\section*{Path length of an Euler corner in a fixed layout cell}

A silicon nitride waveguide has to turn through a right angle inside a square cell. It enters at one port heading along $+x$ and leaves at the other heading along $+y$. The corner can be filled with a circular arc or with a full Euler bend, which consists of two mirror-image clothoids with no circular piece between them. The Euler bend has a minimum radius of 50 $\mu$m, and the cell is drawn so that this bend joins the two ports. The question is how much longer the Euler path is than the circular path between the same ports.

The following conventions hold throughout.
\begin{itemize}
\item All lengths and radii refer to the waveguide centreline.
\item $s$ is the arc length from the input port, $\theta(s)$ is the tangent angle measured from $+x$, and $\kappa = d\theta/ds$ is the curvature.
\item $R$ is the minimum radius of the Euler bend, so its peak curvature is $1/R$.
\item The input port lies at $(0,0)$ and the output port at $(A,A)$. The leg $A$ measures the footprint.
\end{itemize}

\section*{A wrong attempt}

\textbf{This attempt is wrong. Its answer must not be used.}

The curvature of the Euler bend rises linearly from $0$ to $1/R$ and falls linearly back to $0$. Its mean curvature is therefore $1/(2R)$. A turn of $\pi/2$ then needs the length
\begin{equation}
L_{\mathrm E} = \frac{\pi/2}{1/(2R)} = \pi R .
\label{eq:wrongeuler}
\end{equation}
For a fair comparison, give the circular arc the same minimum radius:
\begin{equation}
\rho = R, \qquad L_{\mathrm{arc}} = \frac{\pi}{2}\,R .
\label{eq:wrongarc}
\end{equation}
The ratio and the extra length follow:
\begin{equation}
\frac{L_{\mathrm E}}{L_{\mathrm{arc}}} = 2, \qquad
L_{\mathrm E}-L_{\mathrm{arc}} = \frac{\pi}{2}\,R = 78.5\ \mu\mathrm{m}.
\label{eq:wronganswer}
\end{equation}
Wrong conclusion: in this cell the Euler bend doubles the path length of the corner.

\section*{The symptom}

A bound on the lengths of two bends that join the same ports exposes the error before the shape of the clothoid is worked out. Take a path from $(0,0)$ to $(A,A)$ whose tangent angle stays between $0$ and $\pi/2$. Both candidate bends are of this kind, because their curvature is nowhere negative and their total turn is $\pi/2$. Adding the two displacements gives
\begin{equation}
2{A} = \int_0^L (\cos\theta + \sin\theta)\,ds .
\label{eq:sum}
\end{equation}
The integrand obeys
\begin{equation}
(\cos\theta+\sin\theta)^2 = 1 + \sin 2\theta ,
\label{eq:square}
\end{equation}
and $\sin 2\theta$ lies between $0$ and $1$ on this range of angles. The integrand therefore lies between $1$ and $\sqrt2$, so that $L \le 2{A} \le L\sqrt2$, or
\begin{equation}
A\sqrt2 \;\le\; L \;\le\; 2{A} .
\label{eq:bounds}
\end{equation}
Two such paths between the same ports can differ in length by a factor of at most $\sqrt2$. The length ratio in (\ref{eq:wronganswer}) breaks this bound, so the two bends compared there cannot join the same ports.

\section*{The faulty line}

The length (\ref{eq:wrongeuler}) is correct. The fault is the first statement in (\ref{eq:wrongarc}), $\rho = R$. An arc of radius $\rho$ that starts at $(0,0)$ along $+x$ and turns through $\pi/2$ ends at $(\rho,\rho)$. The output port is at $(A,A)$, so the cell has already fixed the radius at $\rho = A$. Setting $\rho = R$ imposes a second condition on a quantity that was no longer free, and the arc then stops short of the port whenever $R < A$.

\section*{The mended derivation}

\subsection*{Step 1: length of the Euler bend}

Let the bend have total length $L$. Its curvature is
\begin{equation}
\kappa(s) = \frac{2s}{LR}\ \ \left(0\le s\le \tfrac{L}{2}\right), \qquad
\kappa(s) = \frac{2(L-s)}{LR}\ \ \left(\tfrac{L}{2}\le s\le L\right).
\label{eq:kappa}
\end{equation}
The total turn is the area of this triangle, $L/(2R)$. Setting it equal to $\pi/2$ gives
\begin{equation}
L_{\mathrm E} = \pi R .
\label{eq:length}
\end{equation}

\subsection*{Step 2: tangent angle}

Measure the arc length in units of $R$ with $u = s/R$, which runs from $0$ to $\pi$. On the first half $\kappa R = 2u/\pi$, and on the second half $\kappa R = 2(\pi-u)/\pi$. Integration from the input port gives
\begin{equation}
\theta = \frac{u^2}{\pi}\ \ \left(0\le u\le\tfrac{\pi}{2}\right), \qquad
\theta = \frac{\pi}{2}-\frac{(\pi-u)^2}{\pi}\ \ \left(\tfrac{\pi}{2}\le u\le\pi\right).
\label{eq:theta}
\end{equation}
Both expressions equal $\pi/4$ at the midpoint, so each clothoid makes half of the turn.

\subsection*{Step 3: footprint}

The $x$ coordinate of the end point is the integral of $\cos\theta$ over both halves. In the second half, substitute $v = \pi-u$ and use $\cos(\pi/2-\phi)=\sin\phi$. This turns the second contribution into an integral of $\sin(v^2/\pi)$ from $0$ to $\pi/2$. For the $y$ coordinate the sine and cosine change places, and the sum is the same. Hence
\begin{equation}
A = gR, \qquad
g = \int_0^{\pi/2}\left[\cos\frac{u^2}{\pi}+\sin\frac{u^2}{\pi}\right]du = 1.870.
\label{eq:g}
\end{equation}
The number $g$ is the same for every $R$, because $R$ has dropped out of the integral. The full Euler bend thus replaces a circular corner of effective radius $gR$.

Expanding the cosine and sine in powers of $u^2/\pi$ and integrating term by term gives a series for evaluation without numerical integration:
\begin{equation}
g = \frac{\pi}{2}\sum_{k=0}^{\infty}(-1)^k\left[
\frac{(\pi/4)^{2k}}{(4k+1)\,(2k)!}
+\frac{(\pi/4)^{2k+1}}{(4k+3)\,(2k+1)!}\right].
\label{eq:series}
\end{equation}

\subsection*{Step 4: comparison in the same cell}

The arc that joins the ports has radius $\rho = A = gR$ and length
\begin{equation}
L_{\mathrm{arc}} = \frac{\pi A}{2} = \frac{\pi gR}{2} .
\label{eq:arc}
\end{equation}
Division of (\ref{eq:length}) by (\ref{eq:arc}) gives the ratio for a fixed footprint:
\begin{equation}
\boxed{\;\frac{L_{\mathrm E}}{L_{\mathrm{arc}}} = \frac{2}{g} = 1.069\;}
\label{eq:ratio}
\end{equation}
The Euler path is longer by 6.9\,\%. In units of the leg, the arc has length $1.571\,A$ and the Euler bend $1.680\,A$. Both values lie between the limits $A\sqrt2$ and $2{A}$ of (\ref{eq:bounds}), so the symptom is gone.

\section*{Size of the error for the nitride bend}

With $R = 50\ \mu$m the leg of the cell is $A = 93.5\ \mu$m. The two comparisons give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong & Mended \\
\hline
Radius of the arc ($\mu$m) & 50 & 93.5 \\
Length of the arc ($\mu$m) & 78.5 & 146.9 \\
Length of the Euler bend ($\mu$m) & 157.1 & 157.1 \\
Extra length of the Euler bend ($\mu$m) & 78.5 & 10.2 \\
Length ratio, Euler to arc & 2.000 & 1.069 \\
\hline
\end{tabular}
\end{center}

The wrong attempt overstates the extra length by 68.3 $\mu$m. The factor of overstatement follows from the formulas and does not depend on $R$:
\begin{equation}
\frac{\pi R/2}{\pi R - \pi gR/2} = \frac{1}{2-g} = 7.70.
\label{eq:over}
\end{equation}
If the attenuation per unit length is the same at every point of both paths, the extra propagation loss is proportional to the extra length. The wrong attempt then overstates that loss by the same factor.

The numbers also show the missing connection directly. The straight line between the ports measures $A\sqrt2 = 132.2\ \mu$m, whereas the arc of the wrong attempt has a length of 78.5 $\mu$m. It is too short to reach from one port to the other by any route.

\section*{When the minimum radius is also prescribed}

Suppose that the cell is fixed and the circular arc must nevertheless have radius $R$. Two straight pieces, each of length $A-R$, then have to complete the connection. The total length becomes
\begin{equation}
L_{\mathrm{pad}} = \frac{\pi}{2}R + 2(A-R)
= \left(\frac{\pi}{2}+2g-2\right)R = 165.5\ \mu\mathrm{m}.
\label{eq:pad}
\end{equation}
This exceeds the Euler length of 157.1 $\mu$m. With equal minimum radius and equal ports, the Euler bend is the shorter of the two connections, which reverses the wrong conclusion.

The length between the ports is plotted against the arc radius $\rho$ for the fixed leg $A = 93.5\ \mu$m, with two straight pieces of length $A-\rho$ completing the connection; the horizontal line is the full Euler bend with $R = 50\ \mu$m. The connection with the arc shortens as $\rho$ grows and equals the Euler bend in length at $\rho = 69.7\ \mu$m. Below this radius the Euler bend is the shorter connection, and above it the arc is.

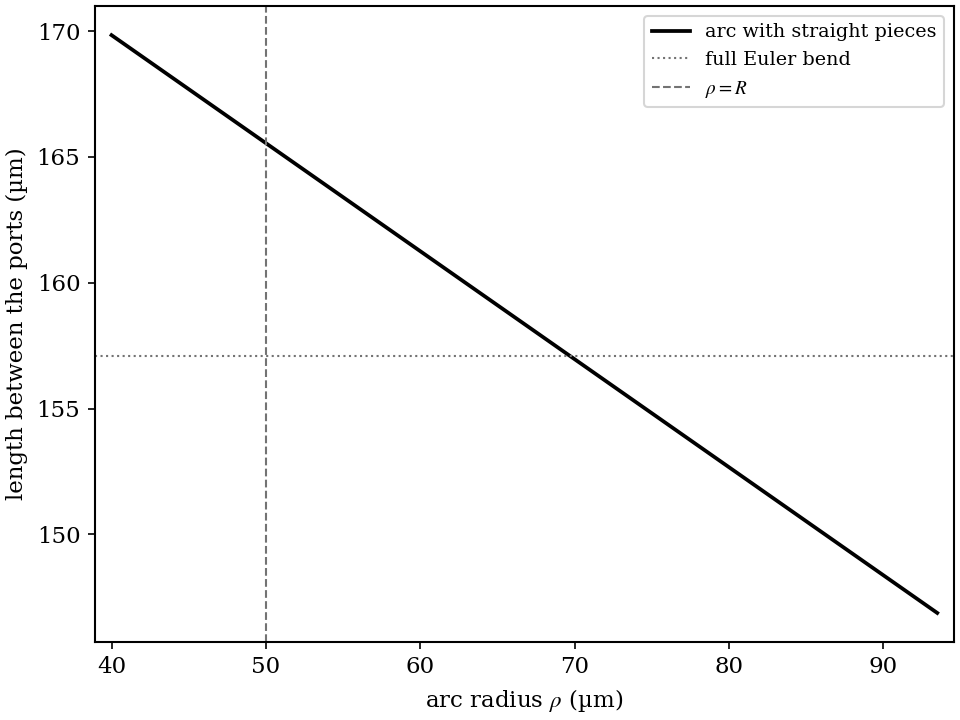

\section*{The same slip in a curvature-weighted loss}

Take a model in which bending adds a local attenuation proportional to $\kappa^2$, with the same constant for both bends. The added loss is then proportional to $B = \int\kappa^2\,ds$. For the Euler bend, (\ref{eq:kappa}) with $L=\pi R$ gives
\begin{equation}
B_{\mathrm E} = \frac{2}{R}\int_0^{\pi/2}\left(\frac{2u}{\pi}\right)^2 du = \frac{\pi}{3R}.
\label{eq:be}
\end{equation}
An arc of radius $\rho$ has $B_{\mathrm{arc}} = \pi/(2\rho)$. The choice of $\rho$ decides the verdict:
\begin{equation}
\rho = R:\ \ \frac{B_{\mathrm E}}{B_{\mathrm{arc}}} = \frac23, \qquad\quad
\rho = A = gR:\ \ \frac{B_{\mathrm E}}{B_{\mathrm{arc}}} = \frac{2g}{3} = 1.247.
\label{eq:bratio}
\end{equation}
At equal minimum radius the Euler bend has the smaller added loss in this model. Against the arc that fills the same cell it has the larger one. What the Euler bend gains in that cell is continuity: its curvature is zero at both ports and matches a straight waveguide, whereas the curvature of the arc jumps by $1/A$ at each port.

\section*{Applying the result to a given cell}

For a prescribed leg $A$, the order of work is as follows.
\begin{enumerate}
\item Set the arc radius to $\rho = A$.
\item Set the minimum radius of the full Euler bend to $R = A/g$.
\item Compare each radius with the smallest radius that the design rules allow.
\item Compare the lengths $\pi A/2$ and $\pi A/g$.
\end{enumerate}

As an example, let the leg be 80 $\mu$m and the smallest allowed radius 50 $\mu$m. The arc has a radius of 80 $\mu$m and passes. The full Euler bend has a minimum radius of 42.8 $\mu$m and fails. By (\ref{eq:g}), it passes once the leg is at least 93.5 $\mu$m.